Dear colleague,

A short-period SiGe superlattice whose layers stay coherent decays at a rate containing an elastic term besides the chemical one. Below I derive that rate for a small planar modulation, find the modulus that belongs to a (111) orientation, and evaluate both for a model alloy at 750 °C.

## Premises and conventions

Let $x$ be the Ge fraction, $z$ the coordinate along the modulation, $x_0$ the mean composition and $\varphi=x-x_0$. Lengths and volumes are measured on the stress-free lattice of composition $x_0$.

1. The layers are flat and coherent, so that all of them share one in-plane lattice. The film is free to expand along $z$, and it is in mechanical equilibrium at every instant.
2. The stress-free lattice parameter $a$ follows $\eta=d\ln a/dx$, taken as constant. Elasticity is linear and cubic, with stiffnesses $C_{11},C_{12},C_{44}$ independent of composition.
3. The stress-free homogeneous alloy has free energy $f(x)$ per volume. A composition gradient adds $\kappa(\partial_z x)^2$, without a factor one half.
4. The composition flux is $J=-M\,\partial_z\mu$, where $\mu=\delta F/\delta x$ and $M>0$. The mobility may depend on composition but not on strain. Atoms are conserved: $\partial_t x=-\partial_z J$.

## Elastic energy of a (111) layer

A layer of composition $x_0+\varphi$ would like to be longer by the strain $\eta\varphi$ in every direction. Coherence gives it instead the common in-plane strain $e_0$. Its in-plane elastic strain is therefore

$$p=e_0-\eta\varphi .$$

Its normal elastic strain $q$ is free, because whole planes can shift along $z$. With $\mathbf n=(1,1,1)/\sqrt3$ the strain tensor is $p(\mathbf 1-\mathbf n\mathbf n^T)+q\,\mathbf n\mathbf n^T$. In the cubic axes all its diagonal elements equal $m$ and all its off-diagonal elements equal $s$, where

$$m=\frac{2p+q}{3},\qquad s=\frac{q-p}{3}.$$

The cubic energy density is

$$w=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .$$

Write $B=C_{11}+2C_{12}$. Inserting $m$ and $s$ gives

$$w=\tfrac32Bm^2+6C_{44}s^2=\frac{B}{6}(2p+q)^2+\frac{2C_{44}}{3}(q-p)^2 .$$

Planes can also slide sideways, which adds a shear $\tfrac{\gamma}{2}(\mathbf n\mathbf t^T+\mathbf t\mathbf n^T)$ with $\mathbf t\perp\mathbf n$, that is, $t_1+t_2+t_3=0$. Its diagonal elements are $\gamma t_i/\sqrt3$ and its off-diagonal elements are $\gamma(t_i+t_j)/(2\sqrt3)$. Each set sums to zero. The terms of $w$ linear in $\gamma$ contain just these two sums, multiplied by $Bm$ and $4C_{44}s$, so they vanish. The term in $\gamma^2$ is positive for a stable crystal, and the minimum lies at $\gamma=0$.

It remains to minimise over $q$:

$$\frac{\partial w}{\partial q}=\frac B3(2p+q)+\frac{4C_{44}}3(q-p)=0
\quad\Rightarrow\quad
q=\frac{4C_{44}-2B}{B+4C_{44}}\,p .$$

Hence

$$2p+q=\frac{12C_{44}}{B+4C_{44}}\,p,\qquad q-p=-\frac{3B}{B+4C_{44}}\,p,$$

and substitution into $w$ gives

$$w=\frac{24BC_{44}^2+6B^2C_{44}}{(B+4C_{44})^2}\,p^2=Y_{111}\,p^2,\qquad
Y_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

This $Y$ is the biaxial modulus: the in-plane stress is $\tfrac12\,dw/dp=Yp$, the one half arising because two equal in-plane stresses do the work.

For comparison, a (001) layer has $w=C_{11}(p^2+q^2/2)+C_{12}(p^2+2pq)$. Its minimum lies at $q=-2C_{12}p/C_{11}$, which gives

$$Y_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The difference of the two moduli factorises:

$$Y_{111}-Y_{001}=\frac{(C_{11}+2C_{12})^2\,(2C_{44}-C_{11}+C_{12})}{C_{11}\,(C_{11}+2C_{12}+4C_{44})} .$$

The (111) modulation is thus the stiffer one whenever $2C_{44}>C_{11}-C_{12}$.

## From the free energy to the decay rate

Per area, and over a whole number of periods, the free energy is

$$F=\int\left[f(x)+Y(e_0-\eta\varphi)^2+\kappa(\partial_z x)^2\right]dz ,$$

with $Y=Y_{111}$ in our case. The common strain $e_0$ does not change as the modulation decays. On a rigid substrate the substrate sets it. In a free-standing film it minimises $\int(e_0-\eta\varphi)^2dz$, which gives $e_0=\eta\langle\varphi\rangle=0$.

Now change $x$ by a small periodic function $\psi(z)$. To first order

$$\delta F=\int\left[f'(x)\psi-2\eta Y(e_0-\eta\varphi)\psi+2\kappa\,\partial_z x\,\partial_z\psi\right]dz .$$

Integrating the last term by parts, with boundary terms that cancel by periodicity, identifies

$$\mu=f'(x)-2\eta Ye_0+2\eta^2Y\varphi-2\kappa\,\partial_z^2\varphi .$$

The substrate strain enters $\mu$ as a constant and drops out of $\partial_z\mu$. Under the premises above, the mean misfit therefore leaves the decay rate unchanged. The strain that varies from layer to layer does contribute.

For small $\varphi$ we have $f'(x)=f'(x_0)+f''\varphi$ to first order, with $f''$ taken at $x_0$. Since $\partial_z\mu$ is already of first order, $M$ may be taken at $x_0$ too. Conservation then gives

$$\partial_t\varphi=M\left[(f''+2\eta^2Y)\,\partial_z^2\varphi-2\kappa\,\partial_z^4\varphi\right].$$

Insert $\varphi=A(t)\cos kz$. Two derivatives bring a factor $-k^2$ and four bring $k^4$, so $\dot A=-RA$ with

$$\boxed{R=Mk^2\left(f''+2\eta^2Y+2\kappa k^2\right)}$$

The amplitude decays if the bracket is positive and grows if it is negative.

An energy balance gives the same factors by another route. Call the bracket $G$. The mean free energy of the modulation per volume, to second order, is

$$\left\langle\tfrac12f''\varphi^2+\eta^2Y\varphi^2+\kappa(\partial_z\varphi)^2\right\rangle=\tfrac14GA^2 .$$

The term linear in $\varphi$ has averaged to zero. This energy falls at the rate $\tfrac12RGA^2$. The flux dissipates $\langle M(\partial_z\mu)^2\rangle=\tfrac12Mk^2G^2A^2$, because the varying part of $\mu$ is $GA\cos kz$. Equating the two gives $R=Mk^2G$ for $G\ne0$.

## What your decay data then contain

In a stress-free alloy with a gentle gradient, $J=-Mf''\partial_z x$, so the chemical interdiffusion coefficient is $\tilde D=Mf''$. For $f''>0$ the superlattice yields

$$\frac{R}{k^2}=\tilde D\left(1+\frac{2\eta^2Y}{f''}+\frac{2\kappa k^2}{f''}\right).$$

Plotted against $k^2$ at fixed temperature and mean composition, this is a straight line of slope $2M\kappa$. Its intercept is $\tilde D+2M\eta^2Y$, not $\tilde D$. In a cubic crystal the scalars $M$ and $\kappa$ do not depend on the direction of the modulation. Lines for (111) and (001) samples are therefore parallel, and their intercepts differ by $2M\eta^2(Y_{111}-Y_{001})$.

## A closure for $f''$ and $\kappa$

For numbers I use a randomly mixed diamond-lattice alloy with $n=8/a^3$ atoms per volume. Each unlike nearest-neighbour bond costs $\Omega/4$ relative to the mean of the two like bonds. A bond between sites $i$ and $j$ is unlike with probability

$$x_i(1-x_j)+x_j(1-x_i)=x_i(1-x_i)+x_j(1-x_j)+(x_i-x_j)^2 .$$

Each atom has four bonds, so the first two terms sum to $\Omega x(1-x)$ per atom. With the mixing entropy,

$$f=n\left\{k_BT\left[x\ln x+(1-x)\ln(1-x)\right]+\Omega x(1-x)\right\},\qquad
f''=n\left[\frac{k_BT}{x_0(1-x_0)}-2\Omega\right].$$

The last term gives $\kappa$. To lowest order in the gradient, $x_j-x_i=\mathbf d\cdot\nabla x$, where $\mathbf d$ runs over the four bond vectors $\tfrac a4(1,1,1)$, $\tfrac a4(1,-1,-1)$, $\tfrac a4(-1,1,-1)$ and $\tfrac a4(-1,-1,1)$. Their squares sum to $\sum(\mathbf d\cdot\nabla x)^2=\tfrac14a^2|\nabla x|^2$. Two atoms share each bond, so the energy per atom is $\tfrac12\cdot\tfrac\Omega4\cdot\tfrac14a^2|\nabla x|^2$, and

$$\kappa=\frac{n\Omega a^2}{32}.$$

## The (111) superlattice at 750 °C

Take a mean Ge fraction of 0.5 and a period of 4 nm. All material parameters are assumed, so the results belong to the model:

- lattice parameter $a$ = 0.55 nm and $\eta$ = 0.04;
- $C_{11}$ = 150 GPa, $C_{12}$ = 60 GPa and $C_{44}$ = 75 GPa;
- $\Omega$ = 10 meV per atom;
- $\tilde D$ = 10⁻¹⁹ cm²/s at this temperature and composition.

The moduli are $Y_{111}$ = 213 GPa and $Y_{001}$ = 162 GPa. The gradient coefficient is $\kappa$ = 7.28 × 10⁻¹³ J/m, and $k=2\pi/$period is 1.57 nm⁻¹. The bracket then has these parts:

| Term | Value (GPa) | Ratio to $f''$ |
|---|---|---|
| $f''$ | 2.56 | 1 |
| $2\eta^2Y_{111}$ | 0.682 | 0.266 |
| $2\kappa k^2$ | 0.00359 | 0.00140 |

All three terms are positive, so the modulation decays. The gradient term is less than one hundredth of the elastic term.

With $M=\tilde D/f''$, the rate is $R$ = 3.13 × 10⁻⁵ s⁻¹, and the amplitude falls by a factor $e$ in 3.20 × 10⁴ s. Leaving out the elastic term would give 4.05 × 10⁴ s, and using the (001) modulus by mistake would give 3.37 × 10⁴ s. In this model, reading $R/k^2$ directly as the chemical coefficient $\tilde D$ overestimates it by a factor of 1.27.

Reading $R/k^2$ as $\tilde D$ gives an error that depends on the mean composition through $f''$. The plot shows the factor $R/(k^2\tilde D)$ against $x_0$ for both orientations, at 750 °C and a period of 4 nm, with the other material parameters kept at the values above. The overestimate is largest for equal parts of Si and Ge and fades towards either pure element, and the (111) curve lies above the (001) curve throughout.

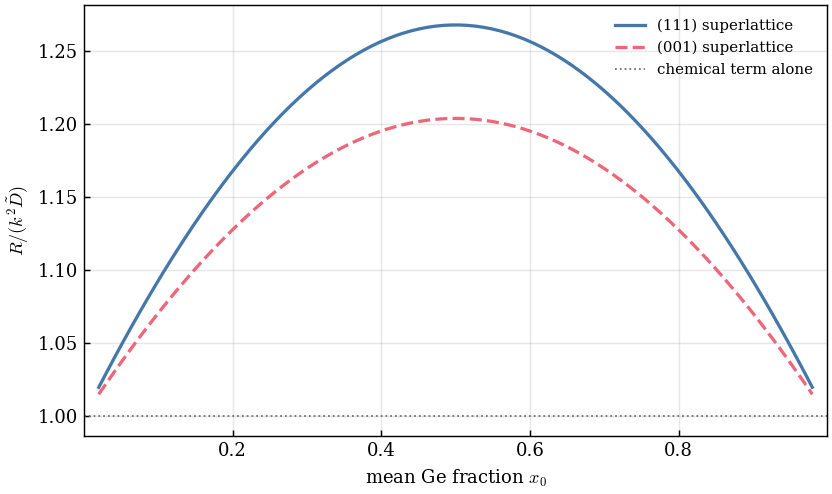

